\section*{Dissipation of a distributed wire charged by a slow ramp}

\subsection*{Model and conventions}

A uniform wire of length $\ell$ has constant resistance $r$ and constant capacitance $c$ per unit length, so that its totals are $R=r\ell$ and $C=c\ell$. The capacitance goes to grounded conductors, and the wire is taken to have no inductance and no leakage. Its far end is open. Its near end is connected through a constant source resistance $R_s\ge 0$ to an ideal voltage source $u(t)$, which can deliver charge and take it back without any loss of its own. When this source changes its voltage gradually, we call it an adiabatic supply.

Position is measured by $\xi=x/\ell$, from $\xi=0$ at the driver to $\xi=1$ at the far end. The voltage on the wire is $v(\xi,t)$, and the current $i(\xi,t)$ counts as positive towards the far end. Ohm's law and charge conservation give
\begin{equation}
\frac{\partial v}{\partial \xi}=-R\,i,\qquad
\frac{\partial i}{\partial \xi}=-C\,\frac{\partial v}{\partial t}.
\label{eq:line}
\end{equation}
With $I(t)=i(0,t)$ for the source current, the boundary conditions are
\begin{equation}
v(0,t)=u(t)-R_sI(t),\qquad i(1,t)=0 .
\label{eq:bc}
\end{equation}

A rising transition starts at $t=0$ with the wire uncharged and ends when the whole wire has settled at the voltage $V$. For a linear ramp of duration $T$ the source voltage is $u=Vt/T$ for $0\le t\le T$ and $u=V$ afterwards. A step is the limit $T\to0$. The dissipation $E$ of a transition is all the heat produced in $R_s$ and in the wire, including the heat produced after $t=T$ while the wire settles.

\subsection*{Problem 1. Energy balance and the cost of a step}

Express $E$ through the voltage and current of the source. Evaluate it for a step. Then find the net energy that the source gives up in a cycle made of a rising transition and its mirror image, a falling one.

\paragraph{Solution.}
By the product rule and Eq.~\eqref{eq:line},
\begin{equation}
-\frac{\partial (vi)}{\partial \xi}=Ri^2+Cv\,\frac{\partial v}{\partial t}.
\end{equation}
Integrate over the wire and insert Eq.~\eqref{eq:bc}. The power delivered by the source splits into heat and a change of stored energy:
\begin{equation}
uI=P+\frac{d}{dt}\left[\frac{C}{2}\int_0^1v^2\,d\xi\right],\qquad
P=R_sI^2+R\int_0^1 i^2\,d\xi .
\label{eq:power}
\end{equation}
During a rising transition the stored energy grows from zero to $CV^2/2$. The time integral of the heating power $P$ is therefore
\begin{equation}
E=\int_0^\infty uI\,dt-\frac12CV^2 .
\label{eq:balance}
\end{equation}
With a step, the whole charge $CV$ leaves the source at the voltage $V$. The integral equals $CV^2$, and
\begin{equation}
E_{\mathrm{step}}=\frac12CV^2 .
\label{eq:step}
\end{equation}
Neither $R$ nor $R_s$ appears, so lowering the resistance does not lower the cost of a step.

If $(v,i)$ solves Eqs.~\eqref{eq:line} and \eqref{eq:bc} for the source voltage $u$, then $(V-v,-i)$ solves them for $V-u$. This is the falling transition. Since $P$ is quadratic in the current, it dissipates the same $E$. The source thus delivers $CV^2/2+E$ on the way up and takes back $CV^2/2-E$ on the way down. If the wire settles between the two edges, the net cost of the cycle is $2E$. For steps nothing comes back, and the cycle costs $CV^2$.

\subsection*{Problem 2. One resistor and one capacitor}

A capacitor $C_0$ is charged through a resistor $R_0$ by the linear ramp. Find the dissipation for any $T$, and its limits for fast and slow ramps.

\paragraph{Solution.}
Let $\tau=R_0C_0$, and let $y$ be the voltage across the resistor. The current is both $y/R_0$ and $C_0\,d(u-y)/dt$, so that
\begin{equation}
\frac{dy}{dt}+\frac{y}{\tau}=\frac{du}{dt},\qquad y(0)=0 .
\label{eq:branch}
\end{equation}
The right-hand side is $V/T$ during the ramp and zero afterwards. The current is then
\begin{equation}
\frac{y}{R_0}=\frac{C_0V}{T}\times
\begin{cases}
1-e^{-t/\tau}, & 0\le t\le T,\\[2pt]
\left(1-e^{-T/\tau}\right)e^{-(t-T)/\tau}, & t>T .
\end{cases}
\end{equation}
Square it, multiply by $R_0$ and integrate over both intervals. With $z=T/\tau$,
\begin{equation}
E=R_0\left(\frac{C_0V}{T}\right)^2
\left[T-2\tau\left(1-e^{-z}\right)+\frac{\tau}{2}\left(1-e^{-2z}\right)
+\frac{\tau}{2}\left(1-e^{-z}\right)^2\right].
\end{equation}
The last term in the bracket is the heat produced after the ramp has ended. The last two terms add up to $\tau(1-e^{-z})$, which leaves
\begin{equation}
E=C_0V^2f(T/\tau),\qquad
f(z)=\frac1z-\frac{1-e^{-z}}{z^2}=\int_0^1(1-s)\,e^{-zs}\,ds .
\label{eq:lumped}
\end{equation}
The integral form, which integration by parts confirms, shows that $f$ falls steadily from $f(0)=1/2$. A fast ramp therefore reproduces the cost of a step, and every lengthening of the ramp lowers the loss. For $z\gg1$ the leading term is $1/z$, and $E\simeq R_0C_0^2V^2/T$. The reason is that the current scales as $1/T$ and the heating power as $1/T^2$, while the heating lasts for a time $T$.

\subsection*{Problem 3. The wire in a steady ramp}

Find a solution of the wire equations in which every point rises at the same rate $V/T$ as the source. Compute its heating power, and from that the heat produced in a time $T$.

\paragraph{Solution.}
Write the voltage as a delayed copy of the ramp,
\begin{equation}
v(\xi,t)=\frac{V}{T}\,\bigl[t-d(\xi)\bigr],
\end{equation}
with a lag $d(\xi)$ to be determined. The second of Eqs.~\eqref{eq:line} gives $\partial i/\partial\xi=-CV/T$. The current vanishes at the open end, so
\begin{equation}
i(\xi)=\frac{CV}{T}\,(1-\xi).
\label{eq:current}
\end{equation}
Each cross-section carries the current that charges the capacitance lying beyond it. With a prime for $d/d\xi$, the first of Eqs.~\eqref{eq:line} now reads $d'=RC(1-\xi)$, and the condition at the driver gives $d(0)=R_sC$. Hence
\begin{equation}
d(\xi)=R_sC+RC\left(\xi-\frac{\xi^2}{2}\right).
\label{eq:lag}
\end{equation}
Insert Eq.~\eqref{eq:current} into the heating power of Eq.~\eqref{eq:power}:
\begin{equation}
P=\left(\frac{CV}{T}\right)^2\left[R_s+R\int_0^1(1-\xi)^2\,d\xi\right]
=\left(\frac{CV}{T}\right)^2\left(R_s+\frac R3\right).
\end{equation}
The source resistance carries the full current and counts in full. The wire resistance carries a current that falls linearly to zero, and it counts with the mean square of that profile, which is one third. The heat produced in a time $T$ is
\begin{equation}
E_0=\left(R_s+\frac R3\right)\frac{C^2V^2}{T}=CV^2\,\frac{\tau_E}{T},\qquad
\tau_E=\left(R_s+\frac R3\right)C .
\label{eq:E0}
\end{equation}

Integrating Eq.~\eqref{eq:lag} shows that the energy time constant $\tau_E$ is the lag averaged over the wire, $\int_0^1 d(\xi)\,d\xi=\tau_E$. The lag at the far end is larger:
\begin{equation}
d(1)=\left(R_s+\frac R2\right)C .
\label{eq:farlag}
\end{equation}
The wire resistance thus enters the timing of a ramp with the factor $1/2$ and its energy with the factor $1/3$.

The steady solution does not start from an uncharged wire, and it does not contain the settling after $t=T$. The next two problems include both and establish how $E_0$ is related to $E$.

\subsection*{Problem 4. The wire as a set of parallel branches}

Show that, seen from the source, the wire together with $R_s$ is equivalent to a set of series $RC$ branches connected in parallel. Use this to find $E$ for any ramp duration.

\paragraph{Solution.}
Let $y(\xi,t)=u-v$ be the voltage by which the wire trails the source, and let $\eta=R_s/R$. Equations~\eqref{eq:line} and \eqref{eq:bc} become
\begin{equation}
\frac{\partial y}{\partial t}=\frac{1}{RC}\,y''+\frac{du}{dt},\qquad
y(0,t)=\eta\,y'(0,t),\qquad y'(1,t)=0 ,
\label{eq:y}
\end{equation}
with $y=0$ at $t=0$. We expand in the solutions of $\phi''=-\lambda\phi$ that obey the same two boundary conditions. Multiplying this equation by $\phi$ and integrating by parts gives
\begin{equation}
\lambda\int_0^1\phi^2\,d\xi=\int_0^1\phi'^2\,d\xi+\eta\,\phi'(0)^2 .
\end{equation}
A nonzero constant violates the condition at the driver, so every eigenvalue is positive and can be written $\lambda=\beta^2$. The condition at the open end selects a cosine, and the condition at the driver fixes $\beta$:
\begin{equation}
\phi_n(\xi)=\cos\bigl[\beta_n(1-\xi)\bigr],\qquad
\cos\beta_n=\eta\,\beta_n\sin\beta_n .
\label{eq:modes}
\end{equation}
The equation $\cot\beta=\eta\beta$ has one root in each interval $(n-1)\pi<\beta_n\le(n-\tfrac12)\pi$, with $n=1,2,\dots$, because the cotangent falls from infinity to zero there.

This is a regular Sturm--Liouville problem, so the $\phi_n$ are orthogonal and complete on $0\le\xi\le1$. Expand the constant function as $1=\sum_n a_n\phi_n$, and define weights $w_n$ by
\begin{equation}
a_n=\frac{\int_0^1\phi_n\,d\xi}{\int_0^1\phi_n^2\,d\xi},\qquad
w_n=a_n\int_0^1\phi_n\,d\xi=a_n^2\int_0^1\phi_n^2\,d\xi .
\label{eq:weightdef}
\end{equation}
Parseval's theorem gives $\sum_n w_n=1$. By Eq.~\eqref{eq:modes} the integral of $\phi_n$ is $\sin\beta_n/\beta_n$, the integral of $\phi_n^2$ is $(1+\eta\sin^2\beta_n)/2$, and $\sin^2\beta_n=1/(1+\eta^2\beta_n^2)$. The weights, and the time constants that go with them, are
\begin{equation}
w_n=\frac{2}{\beta_n^2\left(1+\eta+\eta^2\beta_n^2\right)},\qquad
\tau_n=\frac{RC}{\beta_n^2}.
\label{eq:weights}
\end{equation}

Now put $y=\sum_n a_n\,y_n(t)\,\phi_n(\xi)$ into Eq.~\eqref{eq:y}. Each amplitude obeys
\begin{equation}
\frac{dy_n}{dt}+\frac{y_n}{\tau_n}=\frac{du}{dt},\qquad y_n(0)=0,
\end{equation}
which is Eq.~\eqref{eq:branch} with $\tau=\tau_n$. All amplitudes decay after the ramp, so the wire does settle at $V$. The source current is the rate of change of the charge on the wire:
\begin{equation}
I=C\,\frac{d}{dt}\int_0^1(u-y)\,d\xi
=C\sum_n w_n\left(\frac{du}{dt}-\frac{dy_n}{dt}\right)
=\sum_n\frac{w_nC}{\tau_n}\,y_n .
\end{equation}
Term $n$ is the current of a capacitor $w_nC$ in series with a resistor $\tau_n/(w_nC)$. The set of these branches draws the same current as the wire and has the same total capacitance. By Eq.~\eqref{eq:balance} it has the same dissipation, and Eq.~\eqref{eq:lumped}, applied to each branch, gives
\begin{equation}
E=CV^2\sum_{n=1}^\infty w_n\,f(T/\tau_n).
\label{eq:modal}
\end{equation}
The weights are positive and add up to one. Hence $E$ tends to $CV^2/2$ as $T\to0$, in agreement with Eq.~\eqref{eq:step}, and it falls steadily as $T$ grows.

\subsection*{Problem 5. The slow-ramp law and its error}

Show that $E_0$ is the leading term of $E$ for slow ramps. Bound the difference in terms of $\tau_E/T$, and find a ramp duration that guarantees a saving by a chosen factor relative to a step.

\paragraph{Solution.}
Inserting $f$ from Eq.~\eqref{eq:lumped} into Eq.~\eqref{eq:modal} produces the sums $\sum_n w_n\tau_n$ and $\sum_n w_n\tau_n^2$. Both follow from the lag of Problem 3, without solving for any $\beta_n$.

The lag satisfies $d''=-RC$, $d(0)=\eta\,d'(0)$ and $d'(1)=0$. Its boundary conditions are those of the $\phi_n$, so the boundary terms cancel when we integrate by parts twice:
\begin{equation}
\int_0^1 d(\xi)\,\phi_n\,d\xi
=-\frac{1}{\beta_n^2}\int_0^1 d(\xi)\,\phi_n''\,d\xi
=-\frac{1}{\beta_n^2}\int_0^1 d''(\xi)\,\phi_n\,d\xi
=\tau_n\int_0^1\phi_n\,d\xi .
\end{equation}
The expansion of the lag is therefore $d=\sum_n a_n\tau_n\phi_n$. Integrating it over the wire and using Eq.~\eqref{eq:weightdef} gives the first sum,
\begin{equation}
\sum_n w_n\tau_n=\int_0^1 d(\xi)\,d\xi=\tau_E .
\end{equation}
Parseval's theorem gives the second, which we call $M$:
\begin{equation}
M=\sum_n w_n\tau_n^2=\int_0^1 d(\xi)^2\,d\xi
=\left(R_s^2+\frac23R_sR+\frac{2}{15}R^2\right)C^2
=\tau_E^2+\frac{(RC)^2}{45}.
\label{eq:M}
\end{equation}
For every $T>0$, Eq.~\eqref{eq:modal} now takes the form
\begin{equation}
E=CV^2\left[\frac{\tau_E}{T}-\frac{M}{T^2}
+\frac{1}{T^2}\sum_n w_n\tau_n^2\,e^{-T/\tau_n}\right].
\label{eq:full}
\end{equation}
The first term is $E_0$. The remaining sum is positive and smaller than $Me^{-T/\tau_1}$, since $\tau_1$ is the longest time constant. It follows that $E_0-E$ lies between zero and $CV^2M/T^2$. Furthermore $RC\le3\tau_E$, so Eq.~\eqref{eq:M} gives $M\le\frac65\tau_E^2$. Together these yield
\begin{equation}
0<\frac{E_0-E}{E_0}<\frac{M}{\tau_ET}\le\frac65\,\frac{\tau_E}{T}.
\label{eq:bound}
\end{equation}
This holds for every ramp duration and every ratio $R_s/R$. Thus $E_0$ is an upper bound on the dissipation, and its relative error vanishes at least as fast as $\tau_E/T$. For the open-ended, linear $RC$ wire defined at the start, the dissipation per transition is to leading order
\begin{equation}
\boxed{\,E\simeq\left(R_s+\frac R3\right)\frac{C^2V^2}{T}
\qquad\text{for }T\gg\left(R_s+\frac R3\right)C\,}
\label{eq:result}
\end{equation}
in place of $CV^2/2$ for a step.

Define the saving factor as $E_{\mathrm{step}}/E$. Because $E<E_0$, it exceeds $T/(2\tau_E)$. A chosen factor $G$ is therefore guaranteed by
\begin{equation}
T\ge 2G\,\tau_E=2G\left(R_s+\frac{r\ell}{3}\right)c\ell .
\label{eq:design}
\end{equation}
At fixed $T$ this is a quadratic condition on the length. Its positive root gives the longest wire for which the guarantee holds:
\begin{equation}
\ell_G=\frac{3}{2r}\left(\sqrt{R_s^2+\frac{2rT}{3Gc}}-R_s\right).
\label{eq:length}
\end{equation}
The wire's own share of $E_0$ is $rc^2\ell^3V^2/(3T)$. It grows as the cube of the length, whereas the cost of a step grows in proportion to the length.

\subsection*{Problem 6. Sizing the switch}

Let $R_s$ be the resistance of a switch between the supply and the wire. Assume that the switch is closed before each transition and opened after it by steps of height $V$ on a control capacitance $C_g$. Assume also that widening the switch leaves the product $\tau_g=R_sC_g$ unchanged. Using $E_0$ for the heat in the switch and the wire, find the $R_s$ that minimises the total energy per transition.

\paragraph{Solution.}
By the fast limit of Problem 2, each of the two control steps dissipates $C_gV^2/2$. With $C_g=\tau_g/R_s$ the total is
\begin{equation}
E_{\mathrm{tot}}=\left(R_s+\frac R3\right)\frac{C^2V^2}{T}+\frac{\tau_gV^2}{R_s}.
\label{eq:total}
\end{equation}
Its derivative with respect to $R_s$ is $C^2V^2/T-\tau_gV^2/R_s^2$, which changes sign once, from negative to positive. The minimum is therefore at
\begin{equation}
R_s^{*}=\frac{\sqrt{\tau_gT}}{C},\qquad
E_{\mathrm{tot}}^{*}=CV^2\left(\frac{RC}{3T}+2\sqrt{\frac{\tau_g}{T}}\right).
\label{eq:optimum}
\end{equation}
At this point the conduction loss of the switch equals its control loss. The ratio $\tau_E/T$ becomes $\sqrt{\tau_g/T}+RC/(3T)$, so the condition of Eq.~\eqref{eq:result} is met when both of these terms are small. For any $T$, Eq.~\eqref{eq:bound} makes $E_{\mathrm{tot}}^{*}$ an upper bound on the total loss with this switch.

The wire term and the switch term of Eq.~\eqref{eq:optimum} are equal at
\begin{equation}
T_\times=\frac{(RC)^2}{36\,\tau_g}.
\label{eq:cross}
\end{equation}
For $T\gg T_\times$ the switch term dominates and the total falls as $T^{-1/2}$. Halving the energy then takes a ramp four times as long.

\subsection*{Problem 7. A copper global wire on an adiabatic supply}

Represent a copper global wire by a model line with an assumed resistivity $\rho$ of 20~$\Omega\,$nm and an assumed capacitance of 0.2~pF/mm. Its assumed dimensions are a width $b$ of 200~nm, a height $h$ of 400~nm and a length of 5~mm. The switch has an assumed resistance of 250~$\Omega$ and an assumed $\tau_g$ of 5~ps. The swing is 0.8~V. All results below belong to this model.

\begin{enumerate}
\item[(a)] Find the totals, the time constants and the cost of a step.
\item[(b)] Compare $E_0$ with $E$ for ramps from 1~ns to 50~ns.
\item[(c)] Draw up the energy balance of a cycle with ramps of 10~ns, leaving the control of the switch aside.
\item[(d)] Find the ramp duration for a saving factor of 10, and the longest wire for which that factor is guaranteed at 10~ns.
\item[(e)] Include the control of the switch at 10~ns and optimise its size.
\end{enumerate}

\paragraph{Solution.}
(a) The resistance per unit length is $r=\rho/(bh)$, or 250~$\Omega$/mm. The totals are $R=$~1250~$\Omega$ and $C=$~1~pF, so that $RC=$~1.25~ns and $\eta=$~0.200. The effective resistance $R_s+R/3$ is 667~$\Omega$, of which the wire contributes 62.5\,\%. Equations~\eqref{eq:E0} and \eqref{eq:M} give $\tau_E=$~0.667~ns and $M=$~0.479~ns$^2$. A step dissipates 320~fJ.

The first three roots of Eq.~\eqref{eq:modes}, with the weights and time constants of Eq.~\eqref{eq:weights}, are as follows.
\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\beta_n$ & $w_n$ & $\tau_n$ (ps)\\
\hline
1 & 1.314 & 0.913 & 724\\
2 & 4.034 & 0.0664 & 76.8\\
3 & 6.910 & 0.0135 & 26.2\\
\hline
\end{tabular}
\end{center}

(b) We evaluate Eq.~\eqref{eq:full} with these three terms in the sum. Since $\beta_4>3\pi$, the omitted terms add up to less than $M\exp(-9\pi^2T/RC)$, and $9\pi^2T/RC$ is already 71.1 for the shortest ramp.
\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (ns) & $E_0$ (fJ) & $E$ (fJ) & $(E_0-E)/E_0$ (\%) & $6\tau_E/(5T)$ (\%) & $E_{\mathrm{step}}/E$\\
\hline
1 & 427 & 197 & 53.8 & 80 & 1.62\\
2 & 213 & 142 & 33.7 & 40 & 2.26\\
5 & 85.3 & 73.1 & 14.4 & 16 & 4.38\\
10 & 42.7 & 39.6 & 7.19 & 8 & 8.08\\
20 & 21.3 & 20.6 & 3.59 & 4 & 15.6\\
50 & 8.53 & 8.41 & 1.44 & 1.60 & 38.0\\
\hline
\end{tabular}
\end{center}
In every row the relative error is positive and below the bound of Eq.~\eqref{eq:bound}. In the first row $T$ is less than twice $\tau_E$, so the slow-ramp condition is not met. There $E_0$ exceeds the cost of a step, while $E$ stays below it.

The slow-ramp law $E_0$ is compared with the full dissipation $E$ of Eq.~\eqref{eq:full} in the figure, as a function of the ramp duration at fixed $R_s=$~250~$\Omega$, $R=$~1250~$\Omega$, $C=$~1~pF and $V=$~0.8~V. For fast ramps $E$ levels off at the cost of a step, 320~fJ, whereas $E_0$ rises above that cost once $T$ is shorter than $2\tau_E=$~1.33~ns. For $T\gg\tau_E$ the full result approaches $E_0$ from below, and both fall as $1/T$.

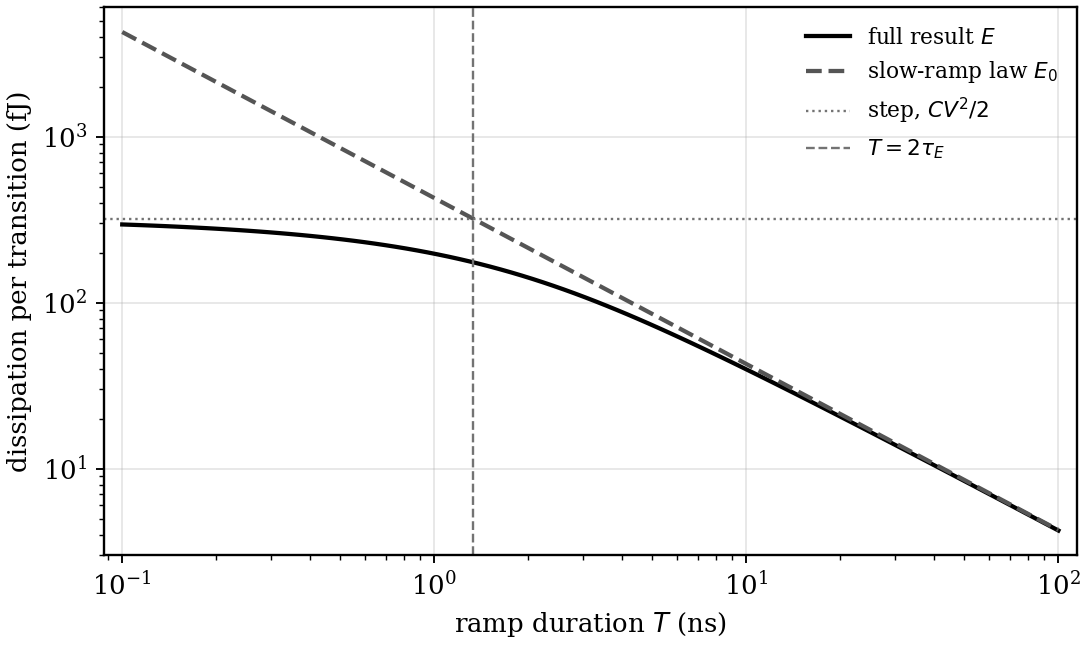

(c) With ramps of 10~ns the supply delivers $CV^2/2+E$, or 359.6~fJ, on the rising edge. It takes back $CV^2/2-E$, or 280.4~fJ, on the falling edge. The cycle costs 79.2~fJ, against 640~fJ with steps. The price is time: ramps of this length that do not overlap allow at most 100 million transitions per second. In the steady part of each ramp the far end trails the supply by 0.875~ns, according to Eq.~\eqref{eq:farlag}.

(d) Equation~\eqref{eq:design} guarantees a saving factor of 10 for ramps of at least 13.3~ns. Solving Eq.~\eqref{eq:full} for $E=E_{\mathrm{step}}/G$ shows that the factor is reached at 12.6~ns, so the design rule errs on the safe side. If the ramp is fixed at 10~ns, Eq.~\eqref{eq:length} guarantees the same factor for wires up to 4.18~mm long.

(e) The assumed switch has a control capacitance of 20~fF, which costs 12.8~fJ per transition. At 10~ns, Eq.~\eqref{eq:total} gives a total of 55.5~fJ. The optimum of Eq.~\eqref{eq:optimum} lies at $R_s^{*}=$~224~$\Omega$ and gives 55.3~fJ, so the assumed switch is within one per cent of the minimum energy. Of the optimised total, 26.7~fJ is heat in the wire and 28.6~fJ is the conduction and control loss of the switch. The switch has the larger share, because the ramp is longer than $T_\times=$~8.68~ns from Eq.~\eqref{eq:cross}. With its optimised switch included, the model wire on the adiabatic supply dissipates less per transition than the $CV^2/2$ of a step by a factor of at least 5.7.